# Growth exponents for boundary-fed CoSi₂ with coarsening grains

**Result.** A silicide layer of thickness $x$, fed along its grain boundaries, grows at the rate $\dot x=\Lambda/(xd)$, where $d$ is the grain size. Starting from zero thickness:

| grain size | growth law |
|---|---|
| $d$ fixed | $x\propto t^{1/2}$ |
| $d\propto x$ | $x\propto t^{1/3}$ |
| $d^n\propto t$, $n>1$ | $x\propto t^{(1-1/n)/2}$ |

Normal grain growth has $n=2$ and gives $x\propto t^{1/4}$.

## 1. Premises

Model system: a flat CoSi₂ layer between CoSi (above) and Si (below), at constant temperature $T$. Both neighbours remain present throughout.

1. **Carrier.** Co is the mobile species. Si does not move through the layer.
2. **Path.** Co crosses the layer along grain boundaries. Lattice transport is set to zero.
3. **Geometry.** The boundaries are vertical walls of width $\delta$ running from face to face. Newly formed silicide continues the existing grains.
4. **Diffusion control.** Both faces are in local equilibrium. The Co chemical potential is uniform over each face, so Co spreads along a face without a potential drop and the face stays flat.
5. **Quasi-steady state.** At each instant the Co flux along a boundary is the same at all heights.
6. **Boundary properties.** The Co density in a boundary is $1/\Omega$, where $\Omega$ is the volume of one CoSi₂ formula unit. The boundary diffusivity $D_b$ is uniform.
7. **Lateral motion.** Sideways motion of boundaries carries no net Co through the layer.

**Grain size.** Let $L$ be the boundary length per unit area in plan view. Define
$$d=\frac{2}{L}.$$
For a square grid of side $a$, each cell has perimeter $4a$, and each wall is shared by two cells. Hence $L=2a/a^2=2/a$ and $d=a$.

**Area fraction.** Walls of width $\delta$ cover the fraction
$$f=L\delta=\frac{2\delta}{d}$$
to first order in $\delta/d$. For the square grid the full expression is $1-(1-\delta/d)^2=2\delta/d-\delta^2/d^2$; the second term comes from the crossings and is dropped.

## 2. From reactions to the rate equation

**Reactions.** One Co atom leaves the upper face and arrives at the lower face:
$$\text{upper: } 2\,\mathrm{CoSi}\to\mathrm{CoSi_2}+\mathrm{Co},$$
$$\text{lower: } \mathrm{Co}+2\,\mathrm{Si}\to\mathrm{CoSi_2}.$$
Each transferred Co atom therefore produces two formula units of CoSi₂, one at each face.

**Driving force.** Let $g_1,g_2,g_{\rm Si}$ be the free energies per formula unit of CoSi, CoSi₂ and Si. Local equilibrium at the two faces requires
$$\mu_{\rm up}=2g_1-g_2,\qquad \mu_{\rm low}=g_2-2g_{\rm Si}.$$
Subtract:
$$\Delta\mu=\mu_{\rm up}-\mu_{\rm low}=2(g_1+g_{\rm Si}-g_2)=2\Delta g.$$
Here $\Delta g>0$ is the free energy released per formula unit in $\mathrm{CoSi}+\mathrm{Si}\to\mathrm{CoSi_2}$.

**Flux in a boundary.** Count $z$ downward from the upper face. The Nernst–Einstein relation gives
$$J_b=-\frac{D_b}{\Omega k_BT}\frac{d\mu}{dz}.$$
$J_b$ and $D_b$ do not depend on $z$, so $d\mu/dz$ is constant and equals $-\Delta\mu/x$. Therefore
$$J_b=\frac{D_b}{\Omega k_BT}\frac{2\Delta g}{x}.$$

**Growth rate.** The flux averaged over the layer area is $fJ_b$. Two formula units of volume $\Omega$ form per Co atom:
$$\frac{dx}{dt}=2\Omega fJ_b
=2\Omega\cdot\frac{2\delta}{d}\cdot\frac{2D_b\Delta g}{\Omega k_BTx}.$$
Hence
$$\boxed{\frac{dx}{dt}=\frac{\Lambda}{xd},\qquad \Lambda=\frac{8\delta D_b\Delta g}{k_BT}}$$
$\Lambda$ has the dimension volume per time. It is constant at fixed $T$.

The two factors in the denominator have separate origins:

- $1/x$: the potential difference is spread over a longer path.
- $1/d$: a coarser pattern has fewer boundaries per area.

**First integral.** Multiply by $x$ and use $x\,dx=\tfrac12 d(x^2)$. With $x(0)=x_0$,
$$x^2=x_0^2+2\Lambda\int_0^t\frac{dt'}{d(t')}. \tag{1}$$
Equation (1) holds for any prescribed history $d(t)$ for which the integral converges.

## 3. Fixed grain size

With $d$ constant, the integral in (1) is $t/d$:
$$x^2=x_0^2+\frac{2\Lambda t}{d}.$$
For $x_0=0$,
$$x=\left(\frac{2\Lambda}{d}\right)^{1/2}t^{1/2}.$$
This is parabolic growth. Its rate constant is inversely proportional to the grain size.

## 4. Columns that widen with the layer

Let $d=\beta x$ with constant $\beta>0$. This relation holds for the whole pattern at each instant, so the boundary density is uniform through the height. The rate equation becomes
$$\frac{dx}{dt}=\frac{\Lambda}{\beta x^2}
\quad\Rightarrow\quad x^2dx=\frac{\Lambda}{\beta}dt
\quad\Rightarrow\quad x^3=x_0^3+\frac{3\Lambda t}{\beta}.$$
For $x_0=0$,
$$x=\left(\frac{3\Lambda}{\beta}\right)^{1/3}t^{1/3}.$$
The path length and the boundary spacing both increase in proportion to $x$, so the rate falls as $x^{-2}$.

## 5. Why normal grain growth has $n=2$

Additional premises for the plan-view pattern:

- Each boundary moves toward its centre of curvature with speed $v=M\kappa$. $M$ is constant and $\kappa$ is the in-plane curvature. The walls are vertical, so they have no other curvature.
- All boundaries have equal tension, and triple junctions are in balance.
- The pattern is periodic over a large cell and statistically self-similar: its statistics depend on the single length $d$.

**Loss of boundary length.** An arc element $ds$ moving toward its centre of curvature shortens at the rate $\kappa v\,ds=M\kappa^2ds$. A junction moving with velocity $\mathbf V$ changes the total length at a rate proportional to $\mathbf V\cdot\sum_i\boldsymbol\tau_i$, where $\boldsymbol\tau_i$ are the unit tangents of the three arcs meeting there. Balance of equal tensions makes this sum zero. Thus
$$\frac{dL}{dt}=-M\langle\kappa^2\rangle L,$$
where the average is taken over boundary length.

**Scaling.** Curvature has dimension 1/length. Self-similarity therefore gives $\langle\kappa^2\rangle=\eta/d^2$ with a constant number $\eta>0$. Insert this and $L=2/d$:
$$-\frac{2}{d^2}\frac{dd}{dt}=-\frac{2M\eta}{d^3}
\quad\Rightarrow\quad \frac{dd}{dt}=\frac{M\eta}{d}.$$
Integrate from $d(0)=d_0$:
$$d^2=d_0^2+kt,\qquad k=2M\eta.$$
This is the coarsening law with $n=2$.

## 6. Coarsening with general $n>1$

Take
$$d^n=d_0^n+kt,\qquad k>0. \tag{2}$$
For $d_0=0$ this is $d^n\propto t$.

**Eliminate time.** Differentiate (2): $n d^{n-1}dd=k\,dt$. Substitute into $x\,dx=\Lambda\,dt/d$:
$$x\,dx=\frac{n\Lambda}{k}d^{n-2}dd.$$
Integrate from $(x_0,d_0)$ to $(x,d)$:
$$\boxed{x^2=x_0^2+\frac{2n\Lambda}{(n-1)k}\left(d^{n-1}-d_0^{n-1}\right)} \tag{3}$$

**Pure power law.** Set $x_0=d_0=0$, so that $d=(kt)^{1/n}$. Then
$$\frac{d^{n-1}}{k}=k^{(n-1)/n-1}t^{(n-1)/n}=k^{-1/n}t^{1-1/n},$$
and (3) gives
$$\boxed{x=\left[\frac{2n\Lambda}{(n-1)k^{1/n}}\right]^{1/2}t^{(1-1/n)/2}}$$

**Role of $n>1$.** With $d_0=0$, the integrand in (1) is proportional to $t^{-1/n}$. Its integral from zero converges for $n>1$ and diverges for $0<n\le1$. In the latter range a nonzero $d_0$ is required:

- $n=1$: $\;x^2=x_0^2+\dfrac{2\Lambda}{k}\ln\!\left(1+\dfrac{kt}{d_0}\right)$. Growth is logarithmic in $x^2$.
- $0<n<1$: $d^{n-1}\to0$ as $t\to\infty$, so (3) gives the finite limit
$$x_\infty^2=x_0^2+\frac{2n\Lambda}{(1-n)k}d_0^{\,n-1}.$$

**Link to the column law.** For the pure power law,
$$\frac dx\propto t^{1/n-(1-1/n)/2}=t^{(3-n)/(2n)}.$$
At $n=3$ this ratio is constant, $\beta=\sqrt{k/(3\Lambda)}$. Inserting this $\beta$ into the column law gives $x^3=(3\Lambda)^{3/2}k^{-1/2}t$, the same as the coarsening law at $n=3$. An exponent of $1/3$ therefore does not distinguish these two premises.

## 7. Normal grain growth: the quarter power

Set $n=2$ in (3):
$$x^2=x_0^2+\frac{4\Lambda}{k}(d-d_0),\qquad d=\sqrt{d_0^2+kt}. \tag{4}$$
A plot of $x^2$ against $d$ is a straight line of slope $4\Lambda/k$. For $x_0=d_0=0$,
$$\boxed{x=2\Lambda^{1/2}k^{-1/4}t^{1/4}}$$
In this limit $d/x\propto t^{1/4}$: the grains widen faster than the layer thickens.

**Local exponent.** Define $m=d\ln x/d\ln t$. The rate equation gives
$$m=\frac{t}{x}\frac{dx}{dt}=\frac{\Lambda t}{x^2d}.$$
Take $x_0=0$ and $d_0>0$. From (2), $t=(d^2-d_0^2)/k$. With (4),
$$m=\frac{\Lambda(d-d_0)(d+d_0)/k}{4\Lambda(d-d_0)d/k}
=\frac14\left(1+\frac{d_0}{d}\right). \tag{5}$$

- $t\to0$: $d\to d_0$ and $m\to1/2$, the fixed-grain value.
- $t\to\infty$: $d_0/d\to0$ and $m\to1/4$.
- In between, $m$ decreases steadily because $d$ increases.

**Time scale.** Let $\tau=d_0^2/k$. The exponent exceeds $1/4$ by the fraction $\varepsilon$ when $d_0/d=\varepsilon$. Since $d^2/d_0^2=1+t/\tau$,
$$t_\varepsilon=\tau\left(\frac1{\varepsilon^2}-1\right). \tag{6}$$

**Exponent from two thicknesses.** For $t_1<t_2$,
$$\bar m=\frac{\ln(x_2/x_1)}{\ln(t_2/t_1)}
=\frac{1}{\ln(t_2/t_1)}\int_{t_1}^{t_2}m\,d\ln t.$$
This is the average of $m$ over $\ln t$. Because $m$ decreases, $m(t_2)<\bar m<m(t_1)$.

**Initial thickness.** For $x_0>0$, (4) still gives $x^2/t^{1/2}\to4\Lambda/k^{1/2}$ as $t\to\infty$, while $d/t^{1/2}\to k^{1/2}$. Hence $m=\Lambda t/(x^2d)\to1/4$. The initial thickness does not change the late exponent.

## 8. Temperature dependence of the quarter-power constant

For $x_0=d_0=0$ and $n=2$,
$$\frac{x^4}{t}=\frac{16\Lambda^2}{k}.$$
Assume $D_b\propto e^{-Q_b/k_BT}$ and $k\propto e^{-Q_k/k_BT}$, with $\delta$ and $\Delta g$ independent of $T$. Since $\Lambda\propto D_b/T$,
$$T^2\frac{x^4}{t}\propto\exp\!\left(-\frac{2Q_b-Q_k}{k_BT}\right).$$
The plot of $\ln(T^2x^4/t)$ against $1/(k_BT)$ has slope $-(2Q_b-Q_k)$. Faster coarsening removes transport paths, so $Q_k$ enters with the opposite sign to $Q_b$. If $Q_k>2Q_b$, the quantity $T^2x^4/t$ falls on heating.

## 9. Numerical illustration: a model CoSi₂ layer

Take $T=$ 900 K, $n=2$ and $x_0=0$. Assumed model parameters:

| parameter | assumed value |
|---|---|
| boundary width $\delta$ | 0.5 nm |
| boundary diffusivity $D_b$ | 10⁻¹² cm²/s |
| released free energy $\Delta g$ | 0.05 eV per formula unit |
| coarsening constant $k$ | 20 nm²/s |
| initial grain size $d_0$ | 20 nm |

The results below belong to this model.

**Constants.** The boxed expression for $\Lambda$ gives
$$\Lambda=\frac{8\delta D_b\Delta g}{k_BT},$$
which is 258 nm³/s. The coarsening time is $\tau=d_0^2/k=$ 20 s.

**Growth.** Equations (4) and (5) give $d$, $x$ and $m$. The last column is the thickness for grains held at $d_0$, $x_{\rm fix}=\sqrt{2\Lambda t/d_0}$.

| $t$ (s) | $d$ (nm) | $x$ (nm) | $m$ | $x_{\rm fix}$ (nm) |
|---|---|---|---|---|
| 60 | 40 | 32.1 | 0.375 | 39.3 |
| 600 | 111 | 68.6 | 0.295 | 124 |
| 6000 | 347 | 130 | 0.264 | 393 |

Coarsening makes the layer thinner than the fixed-grain layer at each listed time, as (1) requires when $d>d_0$.

The plot below shows the thickness from (4) against time on logarithmic axes, for $x_0=0$, $d_0=$ 20 nm, $k=$ 20 nm²/s and $\Lambda=$ 258 nm³/s, together with the fixed-grain law and the pure quarter power. The layer first follows the fixed-grain line of slope 1/2, bends away from it around $\tau$, and approaches the quarter-power line from below.

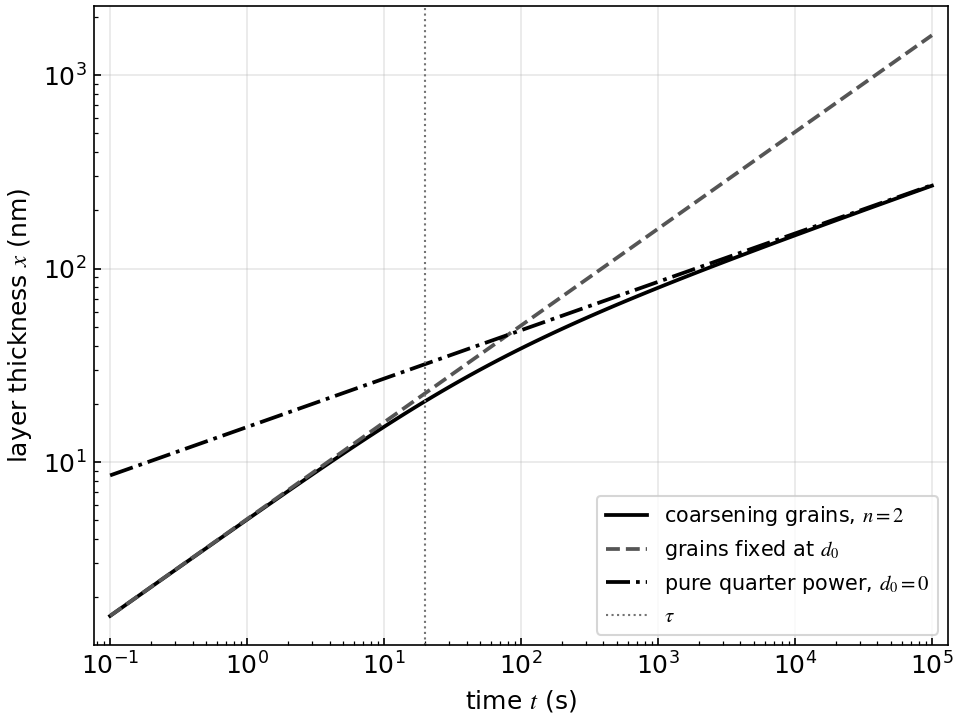

**Apparent exponent.** The thicknesses at 600 s and 6000 s give $\bar m=$ 0.277. This lies between the two local exponents in the table and above $1/4$.

**Approach to the quarter power.** For $\varepsilon=$ 0.1, equation (6) gives $t_\varepsilon=$ 1980 s. From that time onward, the local exponent exceeds $1/4$ by at most the fraction $\varepsilon$.